# Ripening of attachment-limited two-dimensional islands

## The growth law

**Student:** If the source is shut and nothing evaporates, the amount of material on the terrace is fixed. Why should the island sizes change at all?

**Lecturer:** Because edges cost free energy, and a few large islands have less edge than many small ones of the same total area. To turn that into a rate I take four premises.

1. The islands are circular and one layer high, and they lie on a wide terrace without other steps, at a fixed temperature $T$. Each atom of an island occupies an area $\Omega$, and the edge has an isotropic free energy $\beta$ per unit length.
2. There is no deposition, evaporation, nucleation or coalescence. Islands exchange atoms through an ideal gas of adatoms, with $c$ adatoms per unit area.
3. The net number of atoms joining an island of radius $R$, per unit edge length and time, is $j=\kappa\,[c-c_{\rm eq}(R)]$. Here $\kappa$ is the attachment coefficient, a velocity, and $c_{\rm eq}(R)$ is the adatom density in equilibrium with that island. The density $c$ is the same at every edge, which is what "attachment-limited" means.
4. The fraction $\theta$ of the surface covered by islands is constant.

An island holds $n=\pi R^2/\Omega$ atoms and has the edge free energy $2\pi R\beta$. Its chemical potential therefore exceeds that of a straight edge by

$$\Delta\mu=\frac{d(2\pi R\beta)/dR}{dn/dR}=\frac{\beta\Omega}{R}.$$

The chemical potential of the ideal adatom gas, measured from the same reference, is $k_BT\ln(c/c_0)$, where $c_0$ is the density in equilibrium with a straight edge. Equating the two gives the Gibbs–Thomson relation,

$$c_{\rm eq}(R)=c_0\,e^{\xi/R}\simeq c_0\left(1+\frac{\xi}{R}\right),\qquad \xi=\frac{\beta\Omega}{k_BT}. \tag{1}$$

The linear form requires $R\gg\xi$. I adopt it as part of the model for all radii.

**Student:** That gives each island its own equilibrium density. The gas cannot be in equilibrium with all of them.

**Lecturer:** It is in equilibrium with islands of one size, the critical radius $R_c$, defined by $c=c_0(1+\xi/R_c)$. The area of an island changes as $d(\pi R^2)/dt=2\pi R\,\Omega j$, so $dR/dt=\Omega j$. Inserting premise 3 and Eq. (1),

$$\frac{dR}{dt}=M\left(\frac1{R_c}-\frac1R\right),\qquad M=\Omega\kappa c_0\xi=\frac{\kappa c_0\beta\Omega^2}{k_BT}. \tag{2}$$

The coefficient $M$ is an area per unit time. Islands larger than $R_c$ grow, and smaller ones shrink.

**Student:** I don't accept premise 3 yet. An island that absorbs atoms depletes its surroundings, so $c$ cannot be uniform.

**Lecturer:** Then let us find the condition for it. With $N$ islands per unit area, give each a circular cell of radius $L$, where $\pi L^2N=1$, and hold the density at $c$ on the rim. In steady diffusion with coefficient $D$, the same current $2\pi Rj$ crosses every circle around the island. The gradient at distance $r$ is then $jR/(Dr)$, and the density at the edge lies below $c$ by $(jR/D)\ln(L/R)$. Put this edge density into the attachment law and solve for $j$:

$$j=\frac{\kappa\,[c-c_{\rm eq}(R)]}{1+(\kappa R/D)\ln(L/R)}.$$

The product $R\ln(L/R)$ has its maximum $L/e$ at $R=L/e$. In this cell model, premise 3 thus holds for every island when

$$\epsilon_D=\frac{\kappa L}{eD}\ll1. \tag{3}$$

**Student:** Premise 4 has a similar problem. If $R_c$ grows, $c$ falls, and the atoms that leave the gas add to the island area.

**Lecturer:** The excess adatoms can supply a coverage of at most $\Omega(c-c_0)=\Omega c_0\xi/R_c$. Premise 4 is the limit in which this is small compared with $\theta$:

$$\epsilon_A=\frac{\Omega c_0\xi}{\theta R_c}\ll1. \tag{4}$$

## The critical radius is the mean radius

**Student:** Equation (2) still contains an unknown function, $R_c(t)$.

**Lecturer:** The fixed area determines it. Let angle brackets denote an average over the islands present, so that $\theta=\pi N\langle R^2\rangle$. By Eq. (2), the area of one island changes at the rate $2\pi M(R/R_c-1)$. An island that disappears does so with zero area, so its removal adds no further term. Summing over islands,

$$\frac{d\theta}{dt}=2\pi MN\left(\frac{\langle R\rangle}{R_c}-1\right)=0,\qquad\text{so}\qquad R_c=\langle R\rangle. \tag{5}$$

This holds at every time and for any distribution of sizes.

## Scaled variables

**Student:** Then I could average Eq. (2) and get an equation for the mean.

**Lecturer:** That average contains $\langle1/R\rangle$, and the mean also changes because small islands drop out of it. Both effects depend on the distribution, so we have to find the distribution and $R_c(t)$ together. Define

$$u=\frac{R}{R_c},\qquad \tau=\ln\frac{R_c(t)}{R_c(0)},\qquad \gamma=\frac{M}{R_c\,dR_c/dt}. \tag{6}$$

The quotient rule and Eq. (2) give

$$\frac{du}{dt}=\frac{M}{R_c^2}\left(1-\frac1u\right)-\frac{u}{R_c}\frac{dR_c}{dt}.$$

Divide by $d\tau/dt=R_c^{-1}\,dR_c/dt$:

$$\frac{du}{d\tau}=\gamma\left(1-\frac1u\right)-u=-\frac{Q(u)}{u},\qquad Q(u)=u^2-\gamma u+\gamma. \tag{7}$$

Now I need two more premises.

5. At late times $\gamma$ tends to a positive constant, and the distribution of $u$ tends to a fixed, normalised density $P(u)$ that accounts for the whole island area.
6. The initial distribution of radii is continuous and has finite total area, with a tail that extends to arbitrarily large $R$.

**Student:** Premise 5 assumes the answer. A constant $\gamma$ already means that $R_c^2$ is linear in time.

**Lecturer:** It does give $d(R_c^2)/dt=2M/\gamma$, and I am assuming the approach to a fixed shape, not proving it. The premise leaves open the value of $\gamma$ and the form of $P$, and those we derive.

Let $S(u)=\int_u^\infty P(u')\,du'$ be the fraction of islands with scaled radius above $u$, so that $S(0)=1$. Integration by parts gives the moments

$$\langle u\rangle=\int_0^\infty S\,du,\qquad \langle u^2\rangle=2\int_0^\infty uS\,du. \tag{8}$$

The coverage is $\theta=\pi NR_c^2\langle u^2\rangle$. With $\theta$ and the shape both fixed, $N$ is proportional to $R_c^{-2}$, that is, to $e^{-2\tau}$.

All islands obey the same first-order equation, so by uniqueness of its solutions two different radii cannot cross while they are positive. Follow one island. As long as it exists, the number of islands larger than it, $NS(u)$ per unit area, stays constant. Hence $e^{-2\tau}S(u(\tau))$ is constant, and its logarithmic derivative gives

$$-2+\frac{d\ln S}{du}\,\frac{du}{d\tau}=0,\qquad\text{so}\qquad \frac{d\ln S}{du}=-\frac{2u}{Q(u)}. \tag{9}$$

Write $2u=Q'(u)+\gamma$ and use $Q(0)=\gamma$. Up to the first zero of $Q$, if there is one, the integral is

$$S(u)=\frac{\gamma}{Q(u)}\exp\left[-\gamma\int_0^u\frac{du'}{Q(u')}\right]. \tag{10}$$

## Which value of $\gamma$?

**Student:** So there is a distribution for every $\gamma$, and you have predicted nothing.

**Lecturer:** The discriminant of $Q$ is $\gamma(\gamma-4)$, so there are three cases. For $\gamma<4$, $Q$ has no real zero, and the integral in Eq. (10) converges as $u\to\infty$. Then $S$ falls as a positive constant times $u^{-2}$, and $\langle u^2\rangle$ in Eq. (8) diverges logarithmically. Such a shape would have infinite area, so it is excluded.

For $\gamma>4$, $Q$ has two positive zeros $u_1<u_2$. Partial fractions in Eq. (9) give

$$S(u)=\left(1-\frac{u}{u_1}\right)^{p}\left(1-\frac{u}{u_2}\right)^{-(p+2)},\qquad p=\frac{2u_1}{u_2-u_1}, \tag{11}$$

for $u<u_1$. This vanishes at $u_1$, and since $S$ can neither increase nor become negative, it is zero beyond.

**Student:** Those shapes have finite area. Does the condition $\langle u\rangle=1$ from Eq. (5) remove them?

**Lecturer:** No. Equation (9) implies $d(QS)/du=(Q'-2u)S=-\gamma S$. The product $QS$ falls from $\gamma$ at the origin to zero at the cutoff, so $\int S\,du=1$ for every $\gamma\ge4$. What removes them is premise 6.

At $u=2$, Eq. (7) reads

$$\left.\frac{du}{d\tau}\right|_{u=2}=\frac{\gamma-4}{2}. \tag{12}$$

Suppose the limit of $\gamma$ exceeds 4. After some time $t_1$ this velocity stays positive, and no island can cross $u=2$ downward. Equation (2) gives $d(R^2)/dt\ge-2M$, so the unbounded initial tail is still unbounded at $t_1$. Some number $N_1>0$ of islands per unit area therefore has $u>2$ at $t_1$ and keeps $u>2$ afterwards. They cover a fraction of at least $4\pi N_1R_c^2$, which grows without limit and contradicts premise 4.

The remaining value is $\gamma=4$. By Eq. (6),

$$\frac{d(R_c^2)}{dt}=\frac M2,\qquad R_c^2(t)=R_c^2(0)+\frac{Mt}{2}, \tag{13}$$

where the time origin is now taken within the late regime.

**Student:** Your argument also destroys $\gamma=4$. The velocity at $u=2$ is then zero, and the large islands are trapped just the same.

**Lecturer:** They would be if $\gamma(t)$ stayed at or above 4 from some time on. It follows that $\gamma(t)$ takes values below 4 at arbitrarily late times, and during those times islands of the tail pass down through $u=2$. That is compatible with a limit equal to 4. It is incompatible with a limit above 4.

**Student:** And if the initial distribution has a largest radius?

**Lecturer:** Then premise 6 is not met, and this argument does not select $\gamma$. A population prepared with the shape (11) keeps that shape, and its $R_c^2$ grows at the rate $2M/\gamma$, which is less than $M/2$. So a premise about the largest islands is needed: the growth law and the fixed area do not determine the late shape by themselves.

## The distribution

**Student:** Granting the premises, what does Eq. (10) become?

**Lecturer:** For $\gamma=4$ the quadratic is $Q=(2-u)^2$, and

$$\int_0^u\frac{du'}{(2-u')^2}=\frac1{2-u}-\frac12 .$$

Therefore

$$S(u)=\frac{4e^2}{(2-u)^2}\exp\left(-\frac{4}{2-u}\right),\qquad 0\le u<2. \tag{14}$$

This tends to zero as $u\to2$, so $S=0$ beyond: the fraction of islands with $u>2$ vanishes in the late limit. From Eq. (9), $P=-dS/du=2uS/(2-u)^2$, which gives

$$\boxed{P(u)=\frac{8e^2\,u}{(2-u)^4}\exp\left(-\frac{4}{2-u}\right)\quad\text{for }0\le u<2,\qquad P(u)=0\quad\text{for }u\ge2.} \tag{15}$$

**Student:** There is a fourth-order pole at the cutoff. Is that even normalised?

**Lecturer:** The exponential vanishes faster than any power of $2-u$, so $P$ goes smoothly to zero there. Its integral is $S(0)-S(2)=1$. For the moments, substitute $w=4/(2-u)$, which runs from 2 to infinity. Then $u=2-4/w$, $du=4\,dw/w^2$ and $S\,du=e^{2-w}dw$. Equation (8) becomes

$$\langle u\rangle=\int_2^\infty e^{2-w}\,dw=1,$$

$$\langle u^2\rangle=2\int_2^\infty\left(2-\frac4w\right)e^{2-w}\,dw=4-8e^2E_1(2), \tag{16}$$

with the exponential integral $E_1(x)=\int_x^\infty e^{-w}\,dw/w$. The first result agrees with Eq. (5). The second equals 1.109, so the standard deviation of the radii is 0.331 times their mean.

The selection of $\gamma=4$ fixes the shape (15), which is plotted here beside the density $-dS/du$ from Eq. (11) with $p=2$, that is, $\gamma=9/2$. Both curves are normalised and have $\langle u\rangle=1$, but the one for $\gamma=9/2$, which premise 6 excludes, has a higher peak and ends abruptly at $u=3/2$. The selected distribution rises linearly from the origin, peaks above the mean and then falls steeply, becoming very small well before its cutoff at $u=2$.

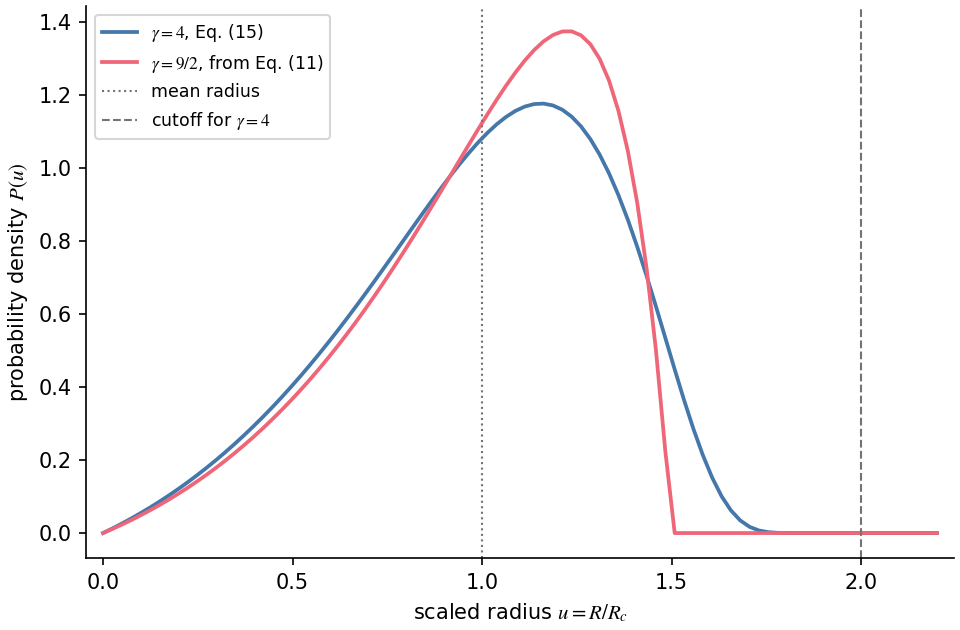

The peak follows from

$$\frac{d\ln P}{du}=\frac1u+\frac{4}{2-u}-\frac{4}{(2-u)^2}=\frac{4-3u^2}{u(2-u)^2}=0.$$

It lies at $u=2/\sqrt3$, or 1.155, above the mean. The fraction of islands that are growing at any moment is $S(1)=4/e^2$, or 0.541. Finally, the number of islands per unit area is

$$N(t)=\frac{\theta}{\pi\langle u^2\rangle\,[R_c^2(0)+Mt/2]}. \tag{17}$$

**Student:** Here is a contradiction. Islands disappear at zero radius, but $P(0)=0$. How can $N$ decrease if there are no islands there?

**Lecturer:** The density vanishes there, but the speed diverges. The number of islands per unit area and unit radius is $f=(N/R_c)P(R/R_c)$, and its current along the $R$ axis is $f\,dR/dt$. For small $u$, Eq. (15) gives $P\simeq u/2$, while $dR/dt\simeq-M/(uR_c)$. The product has a finite limit:

$$\frac{dN}{dt}=\lim_{R\to0}f\,\frac{dR}{dt}=-\frac{NM}{2R_c^2}.$$

Differentiating Eq. (17) gives the same rate.

**Student:** More than half of the islands are growing, though. Do those survive?

**Lecturer:** Each is overtaken by the mean in the end, since $du/d\tau=-(2-u)^2/u$ is negative throughout $0<u<2$. Take an island with $u=u_0$ at $t=0$. Along its path $e^{-2\tau}S(u)$ keeps the value $S(u_0)$, and it disappears when $u=0$, where $S=1$. At that moment $R_c^2(0)/R_c^2(t)=S(u_0)$, so by Eq. (13) its remaining lifetime is

$$t_{\rm life}=\frac{2R_c^2(0)}{M}\left[\frac{1}{S(u_0)}-1\right]. \tag{18}$$

Equations (13) to (18) rest on premises 1 to 6 and on the linear form of Eq. (1). The conditions attached to those premises are $\xi/R_c\ll1$, $\epsilon_D\ll1$ and $\epsilon_A\ll1$.

## A model of Si islands on Si(001)

**Student:** What does this give for silicon islands on Si(001) annealed at 950 K?

**Lecturer:** I represent that surface by the isotropic model of premise 1, with the assumed round parameters below. The results belong to this model and are not measured properties of silicon.

| Assumed parameter | Value |
|---|---|
| Area per atom $\Omega$ | 0.15 nm² |
| Edge free energy $\beta$ | 0.1 eV/nm |
| Equilibrium adatom density $c_0$ | 0.01 nm⁻² |
| Attachment coefficient $\kappa$ | 10⁴ nm/s |
| Adatom diffusion coefficient $D$ | 10⁻⁶ cm²/s |

Equation (1) gives a length $\xi$ of 0.183 nm, and Eq. (2) gives a coefficient $M$ of 2.75 nm²/s. The square of the mean radius thus grows at 1.37 nm²/s.

Let the coverage be 0.1, and let the islands have the distribution (15) at $t=0$, with a mean radius of 20 nm. For an anneal of 1800 s, Eqs. (13) and (15) to (17) give:

| Quantity | Start | End |
|---|---|---|
| Mean radius $R_c$ (nm) | 20.0 | 53.6 |
| Most probable radius $2R_c/\sqrt3$ (nm) | 23.1 | 61.9 |
| Standard deviation (nm) | 6.61 | 17.7 |
| Cutoff radius $2R_c$ (nm) | 40 | 107 |
| Island density $N$ (cm⁻²) | 7.17 × 10⁹ | 9.98 × 10⁸ |

**Student:** The spacing grows during the anneal, so diffusion has farther to carry the atoms. Do your three conditions hold throughout?

**Lecturer:** The ratio $\epsilon_D$ is largest at the end, when the cell radius is 179 nm, and Eq. (3) then gives 0.0066. The other two ratios are largest at the start, where $\xi/R_c$ is 0.0092 and $\epsilon_A$ is 1.4 × 10⁻⁴. All three stay below one per cent.

**Student:** Then which of the original islands are left at the end?

**Lecturer:** The surviving fraction is $R_c^2(0)/R_c^2(t)$, or 0.139. Because radii do not cross, the survivors are the islands that were largest at the start. Setting $S(u_0)$ equal to this fraction gives a threshold $u_0$ of 1.36, so they are the islands that began with radii above 27.2 nm. An island that began at the mean radius has $S(1)=4/e^2$, and by Eq. (18) it disappears after 247 s.